\section{Limits and scaling of the silicon deposition--etching curve with added HCl}

\subsection{Premises and the parametric curve}

Solid silicon is in equilibrium at temperature $T$ with an ideal gas of SiCl$_4$, SiCl$_2$, HCl and H$_2$. The solid is pure, with unit activity, and its volume is neglected. Write $h$ for the equilibrium pressure of H$_2$ and $z$ for that of HCl. The two reduction equilibria are
\begin{align}
\mathrm{SiCl_4+2H_2}&\rightleftharpoons\mathrm{Si(s)+4HCl}, & K_1&=\frac{z^4}{p_4h^2},\\
\mathrm{SiCl_2+H_2}&\rightleftharpoons\mathrm{Si(s)+2HCl}, & K_3&=\frac{z^2}{p_2h},
\end{align}
where $p_4$ and $p_2$ are the pressures of SiCl$_4$ and SiCl$_2$. With constants formed from pressures, $K_1$ is a pressure and $K_3$ is a pure number.

An amount of $N$ atoms or molecules is expressed as the pressure $Nk_BT/V$, with $V$ the volume of the equilibrated gas. The silicon and chlorine totals of a gas saturated with silicon are then
\begin{equation}
S=\frac{z^4}{K_1h^2}+\frac{z^2}{K_3h},\qquad
C=z+\frac{4z^4}{K_1h^2}+\frac{2z^2}{K_3h}.
\label{eq:curve}
\end{equation}
Both increase with $z$, so at fixed $h$ each $C$ has one $S$. A feed with this $S$ and $C$ neither deposits nor etches. A feed with more silicon at the same $C$ and $h$ deposits the excess; one with less takes up silicon from the solid.

\subsection{Dimensional analysis}

The quantities $S,C,h,K_1,K_3$ contain one dimension, pressure. Dimensional analysis alone therefore leaves four groups, $S/h$, $C/h$, $K_1/h$ and $K_3$. The form of (\ref{eq:curve}) removes one more. Set
\begin{equation}
u=\frac{z}{K_3h},\quad \sigma=\frac{S}{K_3h},\quad \gamma=\frac{C}{K_3h},\quad \lambda=\frac{K_3^3h}{K_1}.
\end{equation}
Then
\begin{equation}
\sigma=u^2+\lambda u^4,\qquad \gamma=u+2u^2+4\lambda u^4,
\label{eq:red}
\end{equation}
and the zero-growth curve is a one-parameter family $\sigma(\gamma;\lambda)$. Eliminating the quartic term gives the identity
\begin{equation}
4\sigma=\gamma-u+2u^2 .
\label{eq:id}
\end{equation}

\subsection{Small and large chlorine content}

For $\gamma\to0$ at fixed $\lambda$, iteration of (\ref{eq:red}) gives $u=\gamma-2\gamma^2+8\gamma^3+O(\gamma^4)$, and hence
\begin{equation}
\sigma=\gamma^2-4\gamma^3+(20+\lambda)\gamma^4+O(\gamma^5).
\label{eq:small}
\end{equation}
The leading term is $S=C^2/(K_3h)$: chlorine is held as HCl and silicon as SiCl$_2$.

For $\gamma\to\infty$ at fixed $\lambda$, the quartic term dominates $\gamma$, so $u\simeq(\gamma/4\lambda)^{1/4}$. The next term in the chlorine balance gives $u^2=(\gamma/4\lambda)^{1/2}+O(1)$. Identity (\ref{eq:id}) then yields
\begin{equation}
\sigma=\frac{\gamma}{4}+\frac14\left(\frac{\gamma}{\lambda}\right)^{1/2}-\frac14\left(\frac{\gamma}{4\lambda}\right)^{1/4}+O(1).
\label{eq:large}
\end{equation}
In pressures the first correction is $\sqrt{K_1C}/(4K_3)$, which does not contain $h$.

\subsection{Small and large equilibrium constants}

\paragraph{Large $K_1$.} This is $\lambda\to0$ at fixed $\gamma$. At zeroth order $u_0+2u_0^2=\gamma$, so $u_0=(\sqrt{1+8\gamma}-1)/4$. At first order $u$ shifts by $-4\lambda u_0^4/(1+4u_0)$, and
\begin{equation}
\sigma=u_0^2+\lambda u_0^4\,\frac{1-4u_0}{1+4u_0}+O(\lambda^2).
\label{eq:lamsmall}
\end{equation}
The correction changes sign at $u_0=1/4$.

\paragraph{Small $K_1$.} This is $\lambda\to\infty$ at fixed $\gamma$. Now $u\to0$, and the linear term in (\ref{eq:id}) leads the correction:
\begin{equation}
\sigma\simeq\frac{\gamma}{4}-\frac14\left(\frac{\gamma}{4\lambda}\right)^{1/4}.
\label{eq:lamlarge}
\end{equation}
Its sign is opposite to that of the leading correction in (\ref{eq:large}). By (\ref{eq:id}) the change occurs at $u=1/2$, that is, at $\gamma=1+\lambda/4$.

\paragraph{Small $K_3$.} At fixed $C,h,K_1$, write $z=\sqrt{K_3hp_2}$ and $p_4=K_3^2p_2^2/K_1$. The chlorine balance gives $p_2=C/2-z/2+O(K_3^2)$, so
\begin{equation}
S=\frac C2-\frac12\sqrt{\frac{K_3hC}{2}}+O(K_3).
\label{eq:k3small}
\end{equation}

\paragraph{Large $K_3$.} Let $z_\infty$ solve $z_\infty+4z_\infty^4/(K_1h^2)=C$, and put $q=z_\infty^3/(K_1h^2)$. Linearizing in $p_2$ gives $\delta z=-2p_2/(1+16q)$, and therefore
\begin{equation}
S=\frac{C-z_\infty}{4}+\frac{z_\infty^2}{K_3h}\,\frac{1+8q}{1+16q}+O(K_3^{-2}).
\label{eq:k3large}
\end{equation}

\subsection{Small and large hydrogen pressure}

Changing $h$ at fixed $C,K_1,K_3$ moves $\gamma$ and $\lambda$ together. As $h\to\infty$, $\lambda\gamma^4$ is of the same order as $\gamma^3$, and (\ref{eq:small}) must be regrouped:
\begin{equation}
S=\frac{C^2}{K_3h}+\frac1{h^2}\left(\frac{C^4}{K_1}-\frac{4C^3}{K_3^2}\right)+O(h^{-3}).
\label{eq:hlarge}
\end{equation}
The correction changes sign at $C=4K_1/K_3^2$.

As $h\to0$, HCl disappears and the chlorine balance becomes $C=2v+4K_3^2v^2/K_1$ for $v=p_2$. With $r=\sqrt{1+4K_3^2C/K_1}$ its positive root is $v_0=K_1(r-1)/(4K_3^2)$. A small HCl pressure $z_0=\sqrt{K_3hv_0}$ shifts $v$ by $-z_0/(2r)$. Since $4S=C-z+2v$,
\begin{equation}
S=\frac{C+2v_0}{4}-\frac{\sqrt{K_3hv_0}}{4}\left(1+\frac1r\right)+O(h).
\label{eq:hsmall}
\end{equation}

\subsection{A feed of SiCl$_4$ with added HCl}

Let $s$ and $x$ be the fed SiCl$_4$ and HCl, so that $C=4s+x$. The hydrogen balance requires fed H$_2$ equal to $h+(z-x)/2$ if the equilibrium pressure is to be $h$. The deposited silicon, expressed as a pressure, is $D=s-S(C)$; negative $D$ means etching, provided enough solid is present to saturate the gas. With $\xi=x/(K_3h)$, identity (\ref{eq:id}) gives
\begin{equation}
\frac{D}{K_3h}=\frac{\gamma-\xi}{4}-\sigma=\frac{u-2u^2-\xi}{4}.
\label{eq:dep}
\end{equation}
At fixed $x$, $u$ increases with $s$. The right-hand side has its maximum at $u=1/4$, so growth is possible if and only if
\begin{equation}
x<x_{\max}=\frac{K_3h}{8}.
\label{eq:xmax}
\end{equation}
The largest deposit and the feed that gives it are
\begin{equation}
D_{\max}=\frac{x_{\max}-x}{4},\qquad
s_*=\frac14\left[K_3h\left(\frac38+\frac{\lambda}{64}\right)-x\right].
\label{eq:best}
\end{equation}
Thus $K_1$ affects where the maximum lies, but neither its height nor the HCl limit.

For $0\le x<x_{\max}$ growth occupies the interval $s_-<s<s_+$, whose ends follow from
\begin{equation}
u_\pm=\frac{1\pm\sqrt{1-8\xi}}4,\qquad s_\pm=K_3h\,(u_\pm^2+\lambda u_\pm^4).
\label{eq:window}
\end{equation}
For little added HCl,
\begin{align}
\frac{s_-}{K_3h}&=\xi^2+4\xi^3+O(\xi^4),\\
\frac{s_+}{K_3h}&=\frac14+\frac{\lambda}{16}-\left(1+\frac{\lambda}{2}\right)\xi+O(\xi^2).
\end{align}
With no added HCl, SiCl$_4$ itself therefore etches above $s_+=K_3h/4+K_3^4h^2/(16K_1)$.

Near the HCl limit set $d=\sqrt{(1/8-\xi)/2}$, so that $u_\pm=1/4\pm d$. Subtracting the two ends gives the full width
\begin{equation}
\frac{s_+-s_-}{K_3h}=d\left[1+\lambda\left(\frac18+2d^2\right)\right].
\label{eq:width}
\end{equation}
The window closes as the square root of $x_{\max}-x$, with the $2\lambda d^3$ term as the correction.

\subsection{Crossovers}

Equating terms in (\ref{eq:curve}) locates the changes of regime:
\begin{itemize}
\item SiCl$_2$ and HCl hold equal chlorine at $z=K_3h/2$, or $u=1/2$.
\item SiCl$_4$ and HCl hold equal chlorine at $z=(K_1h^2/4)^{1/3}$, or $u=(4\lambda)^{-1/3}$.
\item SiCl$_4$ and SiCl$_2$ hold equal silicon at $z=(K_1h/K_3)^{1/2}$, or $u=\lambda^{-1/2}$.
\end{itemize}
SiCl$_2$ holds the largest share of chlorine when $2u^2>u$ and $2u^2>4\lambda u^4$, that is, for $1/2<u<(2\lambda)^{-1/2}$. This interval exists only if $\lambda<2$. For $\lambda>2$ the largest share passes directly from HCl to SiCl$_4$.

\subsection{Numbers for a model at 1450 K}

Take $T=$ 1450 K, $h=$ 1 atm and added HCl $x=$ 0.02 atm. The equilibrium constants are assumed: $K_1=$ 0.01 atm and $K_3=$ 0.4. The results below belong to this model. The pressure scale is $K_3h=$ 0.400 atm and $\lambda=$ 6.40. Since $\lambda>2$, SiCl$_2$ never holds the largest share of chlorine.

\begin{center}
\begin{tabular}{lccc}
\hline
Point on the curve & $z$/atm & $S$/atm & $C$/atm\\
\hline
HCl limit for growth & 0.100 & 0.0350 & 0.190\\
Equal Cl in SiCl$_4$ and HCl & 0.136 & 0.0800 & 0.364\\
Equal Si in SiCl$_4$ and SiCl$_2$ & 0.158 & 0.125 & 0.533\\
Zero growth without added HCl & 0.200 & 0.260 & 1.04\\
\hline
\end{tabular}
\end{center}

The HCl limit is $x_{\max}=$ 0.0500 atm. The chosen addition lies below it, and growth requires fed SiCl$_4$ between $s_-=$ 0.00130 atm and $s_+=$ 0.178 atm. Below this interval the added HCl etches silicon; above it, conversion of SiCl$_4$ to SiCl$_2$ takes up silicon.

The largest deposit occurs at $s_*=$ 0.0425 atm and equals $D_{\max}=$ 0.00750 atm, a fraction 0.176 of the fed silicon. Dividing by $k_BT$ gives 3.80 × 10¹⁶ deposited atoms per cm$^3$ of equilibrated gas. The fed hydrogen needed at this point is 1.04 atm, because the equilibrium HCl pressure there is $K_3h/4$.

The plot below shows the deposit $D$ against the fed SiCl$_4$ for three amounts of added HCl, with $h=$ 1 atm, $K_1=$ 0.01 atm and $K_3=$ 0.4 held fixed. Negative values mean etching. Added HCl lowers the maximum and narrows the growth interval from both sides, until at $x=x_{\max}$ the curve only touches zero.

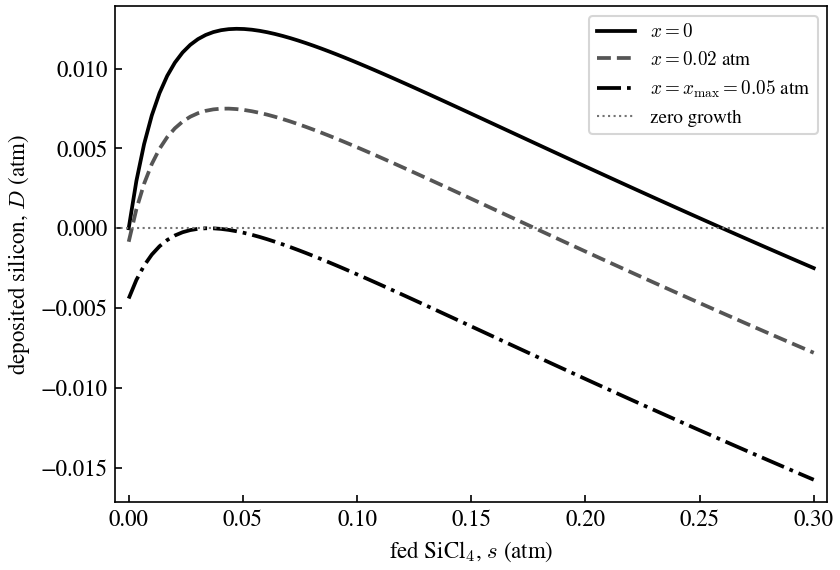

Doubling $h$ at fixed $K_1$ and $K_3$ doubles $x_{\max}$. Without added HCl it moves the upper SiCl$_4$ limit from 0.260 atm to 0.840 atm, more than a factor of two, because the SiCl$_4$ contribution to that limit scales as $h^2$.